APPENDIX: PARABOLIC COHESIVE ENERGY OF A RECTANGULAR d BAND

The band part of the cohesive energy of a transition metal, in the model below, is

E_coh = W N (10 − N)/20 per atom,

where W is the width of the d band and N the number of d electrons per atom. For fixed W this is a parabola in N with zeros at N = 0 and N = 10 and the maximum 5W/4 at N = 5. The derivation also shows how E_coh sets the band part of the cost of a vacancy.

1. Premises and conventions

(a) Each atom carries five orthonormal d orbitals. With two spin directions there are ten d states per atom, holding N electrons, 0 ≤ N ≤ 10. The two spin directions are equivalent.

(b) The electrons are independent, and their energy is the sum of the energies of the occupied one-electron states. The temperature is zero, so the states are filled from the bottom up to the Fermi energy E_F.

(c) In a separated atom every d state has the energy ε_d. In the crystal the diagonal elements of the one-electron Hamiltonian keep this value, and orbitals on the same atom are not coupled to each other. Orbitals on different atoms are coupled, which spreads the level into a band.

(d) The density of states n(E), counted per atom and with both spins, is constant over an interval of width W > 0 and zero outside it.

(e) E_coh is the band energy of separated atoms minus that of the crystal, per atom. It is positive when the crystal is lower in energy. Contributions of s and p electrons, repulsion between atoms, and exchange and multiplet energies of the atom are not part of E_coh.

The letter W denotes the bandwidth throughout; the element tungsten is written out. Energies relative to the atomic level are written u = E − ε_d, and u_F = E_F − ε_d.

2. Height and centre of the band

The band contains ten states per atom. A constant density over the width W therefore has the height

n = 10/W.

The position of the band follows from premise (c). Let the crystal have M atoms. Its Hamiltonian matrix, with spin included, has 10M rows, and each diagonal element equals ε_d. The trace of a Hermitian matrix equals the sum of its eigenvalues, so

sum of all one-electron energies = 10 M ε_d.

Divided by M, this fixes the first moment of the density of states:

∫ E n(E) dE = 10 ε_d, taken over the whole band.

A rectangular band centred at ε_c has the first moment 10 ε_c. Hence ε_c = ε_d, and the band extends from ε_d − W/2 to ε_d + W/2. The couplings spread the levels without moving their mean.

This already determines the two end points of the curve. An empty band has no electrons to lower in energy. A full band has the total energy 10 ε_d per atom, equal to that of ten electrons in the atomic level. Thus E_coh = 0 at N = 0 and at N = 10.

3. Fermi energy as a function of the electron count

The number of electrons is the integral of the density of states up to the Fermi energy:

N = ∫ from −W/2 to u_F of (10/W) du
  = (10/W)(u_F + W/2)
  = 10 u_F/W + 5.

Solved for u_F, this gives

u_F = W (N/10 − 1/2),

or E_F = ε_d + W (N − 5)/10. The Fermi energy rises linearly with N. It lies at the lower edge for N = 0, at the atomic level for N = 5 and at the upper edge for N = 10.

4. Band energy and cohesive energy

The energy of the occupied states per atom is

E_band = ∫ from −W/2 to u_F of (ε_d + u)(10/W) du.

The term with ε_d is ε_d times the electron count, N ε_d. The term with u is elementary:

(10/W) ∫ from −W/2 to u_F of u du = (5/W)(u_F² − W²/4).

The difference of squares factors into

u_F² − W²/4 = (u_F + W/2)(u_F − W/2).

From section 3 the two factors are

u_F + W/2 = W N/10,
u_F − W/2 = −W (10 − N)/10.

Their product is −W² N (10 − N)/100. Multiplication by 5/W gives −W N (10 − N)/20, so that

E_band = N ε_d − W N (10 − N)/20.

The N electrons of a separated atom have the energy N ε_d. By the convention in premise (e),

E_coh = N ε_d − E_band = W N (10 − N)/20.

The value of ε_d has cancelled. The zero of energy therefore does not affect the result.

The two factors of the parabola have a direct meaning. Because the density is constant, the mean energy of the occupied states is the midpoint between the lower band edge and the Fermi energy:

mean of u = (1/2)[−W/2 + W (N/10 − 1/2)] = −W (10 − N)/20.

Each electron is thus lowered on average by W (10 − N)/20, and there are N of them. Adding electrons increases their number but reduces the mean gain per electron. The product of these two linear functions is the parabola.

5. Slope and curvature

A second route shows which part of the result depends on the rectangular shape. For a general density of states of fixed shape, with first moment 10 ε_d,

E_coh = −∫ up to u_F of u n(u) du,
N = ∫ up to u_F of n(u) du.

Differentiation with respect to the upper limit gives dE_coh/du_F = −u_F n(u_F) and dN/du_F = n(u_F). Where n(u_F) > 0, the quotient is

dE_coh/dN = −u_F = ε_d − E_F.

An added electron enters at the Fermi energy. It strengthens the cohesion if that energy lies below the atomic level and weakens it if it lies above. A further derivative gives

d²E_coh/dN² = −du_F/dN = −1/n(u_F).

The curvature is negative for every density that is positive inside the band, so the curve is concave whatever the shape of such a band. For the rectangular band the curvature has the constant value −W/10. A function with constant second derivative −W/10 and zeros at N = 0 and N = 10 is

E_coh = (W/20) N (10 − N),

in agreement with section 4. Concavity thus comes from the order of filling, and the parabolic form comes from the constant density.

6. Maximum and symmetry

For fixed W the slope is

dE_coh/dN = W (10 − 2N)/20 = W (5 − N)/10.

It vanishes at N = 5. Since the second derivative is negative, this point is the maximum:

E_max = W · 5 · 5/20 = 5W/4.

Half filling occupies the states below the atomic level and leaves those above it empty. Division of E_coh by E_max gives

E_coh/E_max = N (10 − N)/25 = 1 − (N − 5)²/25.

The right-hand side depends on the square of N − 5. The counts N and 10 − N therefore give equal energies at equal W: electrons missing from a full band act as electrons added to an empty one. The relative heights at whole-number counts are

N = 0 or 10: 0
N = 1 or 9: 9/25
N = 2 or 8: 16/25
N = 3 or 7: 21/25
N = 4 or 6: 24/25
N = 5: 1

The top is flat in the sense that a departure of one electron from half filling costs 1/25 of the maximum, whereas a departure of three electrons costs 9/25.

7. Bandwidth and the couplings between atoms

The width can be expressed through the couplings by means of the second moment. For the rectangular band the mean square of u is

μ₂ = (1/W) ∫ from −W/2 to W/2 of u² du = W²/12.

The same quantity follows from the Hamiltonian matrix. Averaged over the five orbitals of one atom and for one spin direction, it is the diagonal element of (H − ε_d)². By premise (c) the diagonal blocks of H − ε_d vanish, so every contribution consists of one step to another atom and one step back. This gives

μ₂ = (1/5) × (sum of the squared magnitudes of all couplings from the atom to other atoms).

Two further premises are now added. Couplings reach the Z nearest neighbours, and each neighbour contributes the same amount h² to μ₂. Then μ₂ = Z h², and equating the two expressions gives

W = h √(12 Z).

At fixed h the width, and with it E_coh at fixed N, grows as the square root of the number of neighbours.

The second moment also bounds the maximum for bands of other shapes. By section 5 the maximum is reached at u_F = 0. Because the first moment of u vanishes, the negative and positive parts of the band contribute equally to the integral of |u|. The maximum therefore equals 5 times the mean of |u|, averaged over all ten states. The mean of |u| cannot exceed √μ₂, by the Cauchy–Schwarz inequality, and hence

E_max ≤ 5 √μ₂.

For the rectangular band the mean of |u| is W/4, which returns 5W/4. Since √μ₂ = W/√12, this is √3/2 of the bound.

8. From cohesive energy to vacancy cost

A vacancy is formed by taking an atom from the interior and placing it at a kink site of the surface. A kink site is one at which the addition of an atom reproduces the surface pattern and enlarges the interior by one atom. The quantity E_v derived here is the band part of the energy required for this transfer, without any barrier for atomic motion.

The following premises are used. The atoms keep their positions. Each atom has a rectangular local band whose second moment is set by its number of neighbours. Each atom keeps N electrons, its own level shifting as needed to maintain the common Fermi energy. The energy of each atom is counted relative to its own level, so the formula of section 4 applies with the local width.

Each of the Z neighbours of the vacancy has lost one neighbour. Its local width is

W′ = W √(1 − 1/Z),

and its band cohesive energy is reduced by the same factor:

E′_coh = E_coh √(1 − 1/Z).

Removing the atom costs its own E_coh plus the loss on the Z neighbours. Placing it at the kink site returns E_coh. The net cost is

E_v = Z (E_coh − E′_coh) = Z [1 − √(1 − 1/Z)] E_coh.

Multiplying and dividing the bracket by 1 + √(1 − 1/Z) turns its numerator into 1/Z, which cancels the factor Z:

E_v = E_coh / [1 + √(1 − 1/Z)].

For Z > 1 the square root lies between 0 and 1. The band part of the vacancy cost therefore lies between one half of E_coh and E_coh itself. At fixed Z it is proportional to E_coh and follows the same parabola in N.

9. Molybdenum, tungsten and rhodium on the parabola

To place elements on the curve, a d count must be assigned. The model assumes that one valence electron per atom occupies s states and the rest occupy the d band. Molybdenum and tungsten, in group 6 with six valence electrons, then have the assumed count N = 5. Rhodium, in group 9 with nine valence electrons, has the assumed count N = 8.

With these counts molybdenum and tungsten each lie at the maximum 5W/4 belonging to their own bandwidth. If the true count of either differed from 5 by at most one electron, its E_coh would still be at least 24/25 of that maximum. In this sense both metals stand near the peak of the parabola. Rhodium stands at 16/25 of the maximum belonging to its own bandwidth.

A comparison between two elements also requires their widths. For rhodium and a group 6 metal of width W₆ the formula gives

E_coh(Rh)/E_coh(group 6) = (16/25) W_Rh/W₆.

At equal widths the group 6 metal has the larger band cohesive energy. The order would be reversed if W_Rh exceeded (25/16) W₆.

The same point can be stated for a series in which W varies smoothly with N. For 0 < N < 10 the logarithmic derivative is

(1/E_coh) dE_coh/dN = (1/W) dW/dN + 1/N − 1/(10 − N).

The last two terms cancel at N = 5. The slope there has the sign of dW/dN, so E_coh can have its maximum at half filling when dW/dN = 0 at that point. If W decreases with N at half filling, E_coh is already falling there. The statement that the maximum lies at N = 5 thus refers to a comparison at fixed width.

10. Numerical illustration: rhodium with about eight d electrons

The illustration uses the assumed count N = 8 and an assumed bandwidth W = 7 eV. The energies below are results of this model and not measured properties of rhodium.

The Fermi energy lies above the atomic level by

u_F = W (N/10 − 1/2) = 2.10 eV.

Its positive sign means that a further d electron would weaken the cohesion. The mean energy of the occupied states relative to the atomic level is

−W (10 − N)/20 = −0.700 eV.

Multiplying the corresponding gain per electron by N gives the band cohesive energy:

E_coh = W N (10 − N)/20 = 5.60 eV per atom.

At the same width a half-filled band would give 5W/4 = 8.75 eV per atom. The ratio of the two energies is 0.640, which is the fraction 16/25 found in section 6.

The phrase "about eight" can be given a range by an assumed uncertainty of 0.5 electron in either direction. The lower count gives E_coh = 6.56 eV per atom and the higher count gives 4.46 eV per atom. The lower count gives the larger energy because rhodium lies on the descending side of the parabola.

The step from an uncertainty in N to a range of E_coh is illustrated by the parabola, plotted against N at the fixed width W = 7 eV, with vertical lines at the assumed count N = 8 and at the lower and higher counts. All three lines lie to the right of the maximum, and the curve falls more steeply between the upper two counts than between the lower two.

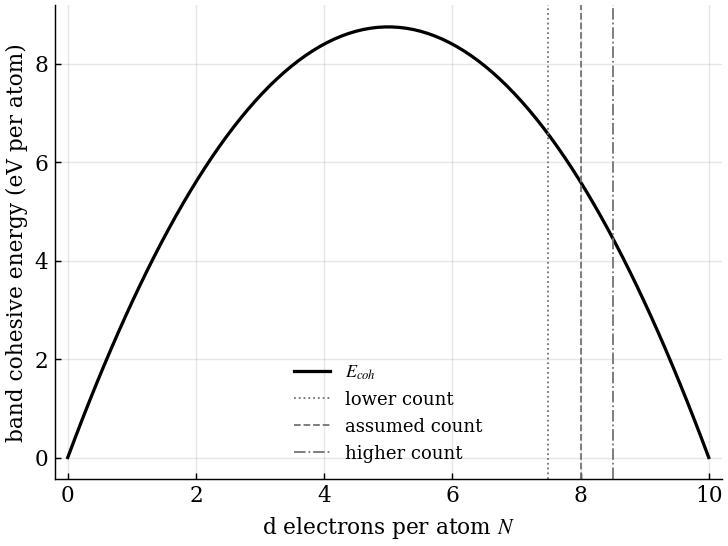

Rhodium is compiled as an fcc solid (Mehl 1996), and an atom in the fcc structure has Z = 12 nearest neighbours. With N = 8, the formula of section 8 gives the band part of the vacancy cost:

E_v = E_coh/[1 + √(1 − 1/Z)] = 2.86 eV.

For the assumed width and count, the model therefore assigns rhodium a band cohesive energy of 5.60 eV per atom, below the half-filled value of 8.75 eV per atom at the same width.